# Germanium consumption and thickness expansion in germanide formation

## Result and premises

Complete conversion of a metal film of thickness $t_M$ to $\mathrm{M}_a\mathrm{Ge}_b$ consumes a germanium thickness $t_{Ge}$ and yields a germanide thickness $t_f$ given by

$$t_{Ge}=t_M\,\frac{b}{a}\,\frac{V_{Ge}}{V_M},\qquad t_f=t_M\,\frac{V_f}{aV_M}.\tag{1}$$

Here $V_M$ and $V_{Ge}$ are the volumes per atom of the two elements, and $V_f$ is the volume per formula unit of the germanide. The premises are:

1. The layers are flat, laterally uniform and free of voids. Their area is fixed, so a change of volume appears as a change of thickness.
2. One product of fixed composition forms. No atoms are lost, and neither element dissolves in the other.
3. Each phase has a constant volume per atom or formula unit, taken as it is in the stack, with any strain included.
4. There is enough germanium to convert all the metal.

The height $z$ increases toward the free surface. The initial metal–germanium interface lies at $z=0$, and the unreacted germanium stays at rest.

## The three-site model

Take a column of cross-section $A$, divided into sites stacked one above another. A site holds one metal atom, one germanium atom or one formula unit, so the three site heights are

$$d_M=\frac{V_M}{A},\qquad d_{Ge}=\frac{V_{Ge}}{A},\qquad d_f=\frac{V_f}{A}.$$

For $\mathrm{Pt}+2\,\mathrm{Ge}\to\mathrm{PtGe_2}$, the smallest column that can react completely is one metal site on two germanium sites. It has two states:

- **Before:** germanium fills $-2d_{Ge}<z<0$, and metal fills $0<z<d_M$.
- **After:** one germanide site fills $-2d_{Ge}<z<d_f-2d_{Ge}$.

A metal thickness $d_M$ has thus consumed $2d_{Ge}$ of germanium and produced $d_f$ of germanide. The free surface has moved by

$$\delta=d_f-d_M-2d_{Ge}.$$

## Repeating the step

A film of $N$ metal sites has thickness $t_M=Nd_M$. Each reaction step removes one metal site and two germanium sites and inserts one germanide site between the two elements. After $k$ steps, with $0\le k\le N$, adding the site heights from below gives the bottom of the germanide $z_1$, its top $z_2$ and the free surface $z_3$:

$$z_1=-2k\,d_{Ge},\qquad z_2=k\,(d_f-2d_{Ge}),$$

$$z_3=z_2+(N-k)\,d_M=t_M+k\,\delta.\tag{2}$$

The metal is used up at $k=N=t_M/d_M$. Then $t_{Ge}=-z_1$ and $t_f=z_2-z_1$ become

$$t_{Ge}=2Nd_{Ge}=2t_M\frac{V_{Ge}}{V_M},\qquad t_f=Nd_f=t_M\frac{V_f}{V_M}.\tag{3}$$

The cross-section has cancelled. The ratios $t_{Ge}/t_M$ and $t_f/t_M$ are independent of $N$, so the three-site column has the same ratios as a thick film.

## Comparison with the general statement

For any composition, a germanide layer contains $t_f/V_f$ formula units per unit area. Each holds $a$ metal atoms and $b$ germanium atoms. Conservation of the two elements requires

$$\frac{t_M}{V_M}=a\,\frac{t_f}{V_f},\qquad \frac{t_{Ge}}{V_{Ge}}=b\,\frac{t_f}{V_f}.\tag{4}$$

The first balance gives $t_f$ in Eq. (1), and inserting it in the second gives $t_{Ge}$. Setting $a=1$ and $b=2$ reproduces Eq. (3) with no remainder.

Equation (4) compares the initial and final states, so the thicknesses do not depend on the reaction rate or on which element moves. They are also independent of the choice of formula unit, since multiplying $a$, $b$ and $V_f$ by a common factor leaves Eq. (1) unchanged.

## Numbers for a model platinum film

Let 10 nm of Pt form $\mathrm{PtGe_2}$. The assumed model volumes are $V_M$ = 15 Å³, $V_{Ge}$ = 23 Å³ and $V_f$ = 52 Å³, and the assumed cross-section is $A$ = 6 Å². All the numbers below are therefore results of the model and are not measured properties of these solids.

The site heights are $d_M$ = 0.250 nm, $d_{Ge}$ = 0.383 nm and $d_f$ = 0.867 nm. The film contains $N$ = 40 metal sites, and each step moves the surface by $\delta$ = −0.150 nm.

| Steps $k$ | Metal left (nm) | Ge consumed (nm) | Germanide (nm) | Surface $z_3$ (nm) |
|---|---|---|---|---|
| 0 | 10.00 | 0 | 0 | 10.00 |
| 1 | 9.75 | 0.77 | 0.87 | 9.85 |
| 20 | 5.00 | 15.33 | 17.33 | 7.00 |
| 40 | 0 | 30.67 | 34.67 | 4.00 |

Equation (1) gives $t_{Ge}$ = 30.67 nm and $t_f$ = 34.67 nm, in agreement with the last row.

## Consequences

**Expansion.** The germanide thickness can be referred to the metal alone or to both reactants:

$$\frac{t_f}{t_M}=\frac{V_f}{aV_M},\qquad \frac{t_f}{t_M+t_{Ge}}=\frac{V_f}{aV_M+bV_{Ge}}.$$

In the model these ratios are 3.47 and 0.852. The product is thicker than the metal film but thinner than the two layers it replaces, so the free surface drops by 6 nm.

**Position of the contact.** The buried interface lies at $z=-t_{Ge}$, and the top of the germanide lies at

$$t_f-t_{Ge}=t_M\,\frac{V_f-bV_{Ge}}{aV_M}.$$

The top stands above the original germanium surface when $V_f>bV_{Ge}$. The model meets this condition, with a height of 4 nm.

**Germanium budget.** For a germanium layer of thickness $D$ on an inert support, premise 4 requires $t_{Ge}\le D$, or

$$t_M\le D\,\frac{a}{b}\,\frac{V_M}{V_{Ge}}.$$

With $D$ = 20 nm, the model allows at most 6.52 nm of metal, so this layer cannot convert the whole 10 nm film to $\mathrm{PtGe_2}$.

The bottom of the germanide moves much farther than its top or the free surface, as the heights of Eq. (2) show when plotted against the number of steps $k$ for the 10 nm model film on ample germanium. When the metal is used up, the rising top $z_2$ meets the falling surface $z_3$ at 4 nm, while the bottom $z_1$ lies at a depth of 30.67 nm. The line $z=-D$ marks where a 20 nm germanium layer would run out, after about 26 of the 40 steps.

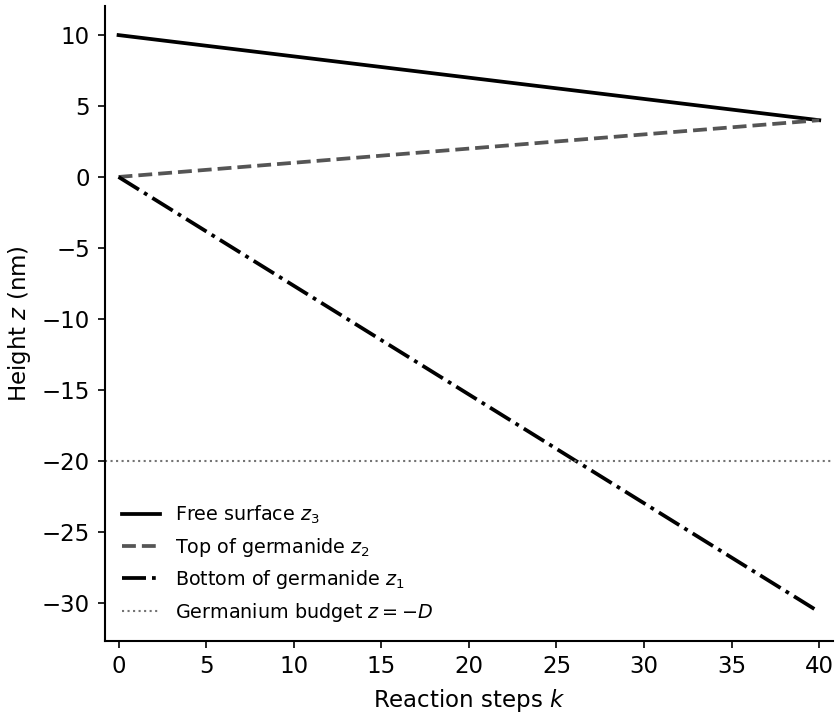

